TWO-STAGE DAMAGE ACCUMULATION AND THE PEAK OF THE INTERMEDIATE STATE

1. States, conventions, premises

A thin layer at fixed depth in an implanted crystal is divided into small equal cells. Each cell is in one of three states:

A: perfect crystal
B: crystal containing defect clusters
C: heavily damaged crystal (extended disorder)

Φ is the fluence, counted as ions per unit area of the surface. f_A, f_B, f_C are the expected fractions of the layer in each state. A prime on f means d/dΦ, and ln is the natural logarithm.

(P1) Ions land at random, uniformly and independently. The number landing on an area S while the fluence grows by ΔΦ is Poisson distributed with mean SΔΦ. Numbers from separate fluence intervals are independent.

(P2) Let s be the lateral displacement of a cell from the point where an ion lands. If the cell is in A, the ion turns it into B with probability p₁(s). If it is in B, the ion turns it into C with probability p₂(s). Both probabilities vanish beyond a finite distance, and the layer extends beyond that distance on all sides of the cell. They do not depend on Φ or on the state of other cells.

(P3) One ion moves a given cell by at most one step.

(P4) The steps are irreversible: B does not return to A, C does not return to B, and no cell changes state between impacts.

(P5) At Φ = 0 all cells are in A.

(P6) Ion species, energy, beam direction, temperature and flux are held fixed.

Dynamic annealing enters through P2. The probabilities refer to the state left after the defects of one ion event have recombined or clustered. Stronger recovery within an event is represented by a reduction of p₁, of p₂ or of both. Recovery of an already settled cell is excluded by P4.

2. From impacts to cross-sections

Define the cross-sections

σ₁ = ∫ p₁(s) d²s,  σ₂ = ∫ p₂(s) d²s,

both taken positive. Choose an area S around the cell that contains every landing point with non-zero p₁. An ion landing uniformly on S converts an A cell with probability σ₁/S.

The cell is still in A at fluence Φ if none of the n ions on S has converted it. Averaging over the Poisson number n gives

f_A = Σₙ exp(−SΦ) (SΦ)ⁿ/n! · (1 − σ₁/S)ⁿ
= exp(−SΦ) exp(SΦ − σ₁Φ)
= exp(−σ₁Φ).

The auxiliary area S has dropped out. The same argument applied to a cell in B gives the probability exp(−σ₂ΔΦ) that it remains in B during a further fluence ΔΦ.

3. The three fractions

A cell found in B at fluence Φ entered B at some earlier fluence φ and has stayed there since.

Entry between φ and φ + dφ has probability −(df_A/dφ) dφ = σ₁ exp(−σ₁φ) dφ. Survival in B from φ to Φ has probability exp[−σ₂(Φ − φ)]. By P1 the later impacts are independent of the earlier ones, so the two factors multiply:

f_B = ∫₀^Φ σ₁ exp(−σ₁φ) exp[−σ₂(Φ − φ)] dφ
= σ₁ exp(−σ₂Φ) ∫₀^Φ exp[(σ₂ − σ₁)φ] dφ.

For σ₁ ≠ σ₂ the integral equals {exp[(σ₂ − σ₁)Φ] − 1}/(σ₂ − σ₁). Hence

f_B = [σ₁/(σ₂ − σ₁)] [exp(−σ₁Φ) − exp(−σ₂Φ)].  (1)

For σ₁ = σ₂ = σ the integrand is 1 and

f_B = σΦ exp(−σΦ).  (2)

The fractions sum to 1, so for σ₁ ≠ σ₂

f_C = 1 − f_A − f_B
= 1 − [σ₂ exp(−σ₁Φ) − σ₁ exp(−σ₂Φ)]/(σ₂ − σ₁).  (3)

Differentiating f_A and the integral for f_B, and using the constant sum, gives the rate equations

f_A′ = −σ₁f_A
f_B′ = σ₁f_A − σ₂f_B  (4)
f_C′ = σ₂f_B.  (5)

In (4) the first term comes from the upper limit of the integral and the second from its integrand. Clusters are fed by perfect crystal and consumed by the second step.

4. Position of the peak

Differentiate (1) and take out a common factor:

f_B′ = [σ₁/(σ₂ − σ₁)] [σ₂ exp(−σ₂Φ) − σ₁ exp(−σ₁Φ)]
= [σ₁σ₂/(σ₂ − σ₁)] exp(−σ₂Φ) {1 − (σ₁/σ₂) exp[(σ₂ − σ₁)Φ]}.

The curly bracket vanishes when exp[(σ₂ − σ₁)Φ] = σ₂/σ₁. This gives the single root

Φp = ln(σ₂/σ₁)/(σ₂ − σ₁).  (6)

Numerator and denominator have the same sign, so Φp > 0. The root is a maximum in both cases:

σ₂ > σ₁: the prefactor is positive. The bracket starts at 1 − σ₁/σ₂ > 0 and falls through zero at Φp.

σ₂ < σ₁: the prefactor is negative. The bracket starts at 1 − σ₁/σ₂ < 0 and rises through zero at Φp.

In each case f_B′ is positive before Φp and negative after it. The maximum is therefore unique and global.

For equal cross-sections, (2) gives f_B′ = σ(1 − σΦ) exp(−σΦ), so Φp = 1/σ. This is also the limit of (6).

5. Height of the peak

At Φp, equation (4) with f_B′ = 0 gives the balance σ₁f_A = σ₂f_B. Put r = σ₂/σ₁. Then σ₁Φp = ln r/(r − 1), and

f_A(Φp) = exp[−ln r/(r − 1)] = r^(−1/(r − 1)).

Dividing by r gives the height h:

h = f_B(Φp) = r^(−r/(r − 1)).  (7)

For r → 1 the exponent −r ln r/(r − 1) of e tends to −1, so h = 1/e. This agrees with (2) at Φ = 1/σ.

The height depends on the ratio r alone. It falls as r grows, because for r ≠ 1

d(ln h)/dr = −(r − 1 − ln r)/(r − 1)² < 0,

where r − 1 > ln r has been used. The limits are h → 1 for r → 0 and h → 0 for r → ∞. A slow second step lets clusters accumulate; a fast one removes them soon after they form.

Exchanging σ₁ and σ₂ leaves (6) unchanged, but replaces r by 1/r in (7):

h(1/r) = r^(−1/(r − 1)) = r h(r).

The peak position therefore does not reveal which step is the faster one. The height does: h > 1/e means σ₂ < σ₁, and h < 1/e means σ₂ > σ₁.

6. Consequences for the heavily damaged state

At small fluence, (4) gives f_B′(0) = σ₁. Differentiating (5) then gives f_C″(0) = σ₂f_B′(0) = σ₁σ₂. With f_C(0) = f_C′(0) = 0,

f_B = σ₁Φ + O(Φ²),
f_C = σ₁σ₂Φ²/2 + O(Φ³).

The linear start of f_B reflects one required impact, and the quadratic start of f_C reflects two.

By (5), the growth rate of f_C is proportional to f_B. It is therefore largest at Φp, where f_C has its inflection point.

Integrating (5) from Φ = 0 to ∞, with f_C rising from 0 to 1, gives

∫₀^∞ f_B dΦ = 1/σ₂.

This is the mean fluence that a cell spends in B. It contains no σ₁, because the first step sets when a cell enters B and the second sets how long it stays.

7. How recovery within an event moves the peak

Since ln(σ₂/σ₁) is the integral of 1/σ from σ₁ to σ₂, equation (6) can be written

Φp = ∫₀¹ dt/[σ₁ + t(σ₂ − σ₁)].  (8)

Φp is thus the mean of 1/σ over the interval between the two cross-sections. It lies between 1/σ₁ and 1/σ₂.

Case 1. Stronger recovery multiplies both cross-sections by the same factor q, with 0 < q < 1. Equation (8) then gives Φp → Φp/q. The ratio r and the height h stay fixed, so the curve f_B is stretched along the fluence axis.

Case 2. Stronger recovery lowers σ₂ alone. The denominator in (8) falls for every t > 0, so Φp rises. The ratio r falls, so h rises as well.

Case 3. Stronger recovery lowers σ₁ alone. The denominator falls for every t < 1, so Φp rises again. Now r grows, so h falls.

In all three cases the peak moves to higher fluence. The change in height distinguishes the cases.

8. Sensitivity to a dose error near the peak

Differentiate (4) and use f_A′ = −σ₁f_A:

f_B″ = −σ₁²f_A − σ₂f_B′.

At Φp the last term vanishes and σ₁f_A = σ₂h, so

f_B″(Φp) = −σ₁σ₂h.

One more derivative gives f_B‴ = σ₁³f_A − σ₂f_B″, hence

f_B‴(Φp) = σ₁σ₂(σ₁ + σ₂)h.

Let the delivered fluence be Φp(1 + δ), and define κ = σ₁σ₂Φp². Taylor expansion gives

f_B/h = 1 − κδ²/2 + κ(σ₁ + σ₂)Φp δ³/6 + O(δ⁴).  (9)

There is no term linear in δ. The cubic term is positive for an overdose and negative for an underdose. For sufficiently small |δ|, an underdose therefore costs more of the B fraction than an equal overdose.

The coefficient κ is bounded. With u = ln r,

κ = r u²/(r − 1)² = (u/2)²/sinh²(u/2) ≤ 1,

because |sinh y| ≥ |y|. At r = 1 the value is the limit, κ = 1. To second order, the relative loss of B is thus at most δ²/2 for any pair of cross-sections.

9. A summed damage signal need not show the peak

Suppose a measurement weights state C by 1 and state B by w, with 0 < w ≤ 1:

D = w f_B + f_C.

From (4) and (5),

D′ = wσ₁f_A + (1 − w)σ₂f_B > 0.

D rises at every finite fluence, even though f_B passes through a maximum. Φp therefore cannot be read off as a maximum of D.

10. Cross-sections from the peak

Let Φp and h be known. Since h(r) falls continuously from 1 to 0, equation (7) has one solution r for each h between 0 and 1. The cross-sections follow from (6):

σ₁ = ln r/[(r − 1)Φp],  σ₂ = rσ₁,

with σ₁ = σ₂ = 1/Φp when r = 1. One point of the curve, identified as its maximum, fixes both parameters.

11. Numerical illustration: GaAs under nitrogen ions at room temperature

Take a model GaAs layer in which B denotes defect clusters and C extended disorder. Premises P1 to P6 are applied to it. The assumed cross-sections are σ₁ = 0.8 nm² for cluster formation and σ₂ = 0.1 nm² for the step to extended disorder. The nitrogen-ion flux is set to 5 × 10¹² cm⁻² s⁻¹. The results belong to this model.

Peak position. The ratio is r = 0.125, and (6) gives

Φp = ln(σ₂/σ₁)/(σ₂ − σ₁) = 2.97 × 10¹⁴ cm⁻².

At the stated flux this fluence is reached after 59.4 s.

Peak composition. Equation (7) gives h = 0.743. The other fractions at Φp are f_A = 0.0929 and f_C = 0.164. Clusters hold the largest share of the layer at this fluence.

Fractions along the implant:

Φ = Φp/2: f_A = 0.305, f_B = 0.637, f_C = 0.0584
Φ = Φp: f_A = 0.0929, f_B = 0.743, f_C = 0.164
Φ = 2Φp: f_A = 0.00863, f_B = 0.621, f_C = 0.370
Φ = 4Φp: f_A = 7.44 × 10⁻⁵, f_B = 0.348, f_C = 0.652

Half of the layer is in extended disorder when (3) equals 1/2. The numerical root is Φ = 8.26 × 10¹⁴ cm⁻², or 2.78 times Φp.

The cluster fraction f_B climbs to a single maximum at Φp and then declines slowly, while f_C starts flat, is steepest at Φp and later overtakes f_B. The curves show the three fractions against fluence for fixed σ₁ = 0.8 nm² and σ₂ = 0.1 nm², with Φp marked by the vertical line.

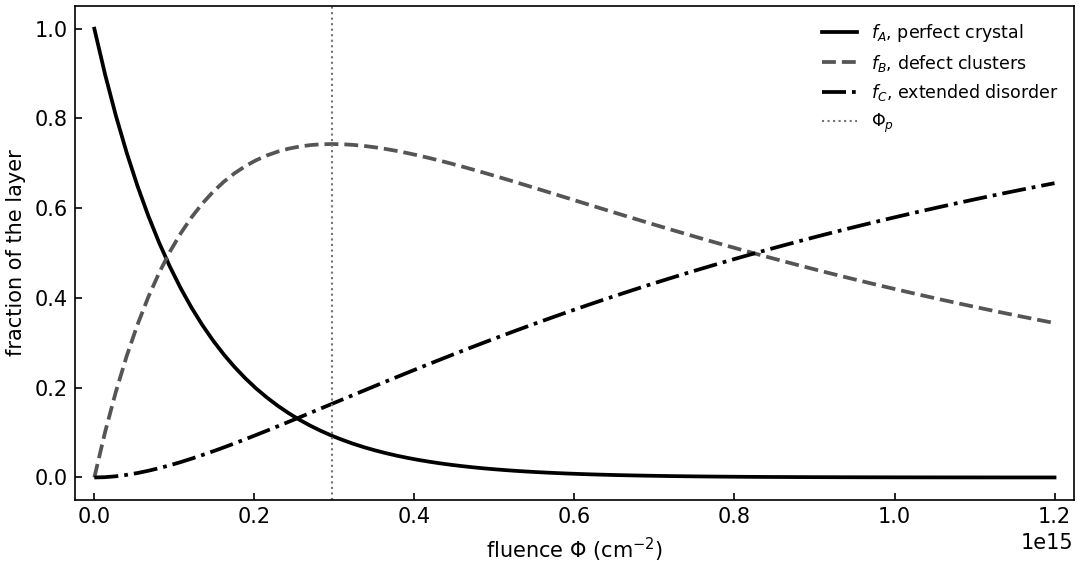

Dose error. Let the relative fluence error have magnitude 0.1. Equation (1) gives a relative loss of the B fraction of 0.00323 for an overdose and 0.00386 for an underdose. The quadratic term of (9) gives 0.00353, which lies between them.

Order of the steps. Exchanging the two assumed cross-sections leaves Φp at 2.97 × 10¹⁴ cm⁻² but lowers the peak height from 0.743 to 0.0929. In this model the height, and not the position, identifies cluster formation as the faster step.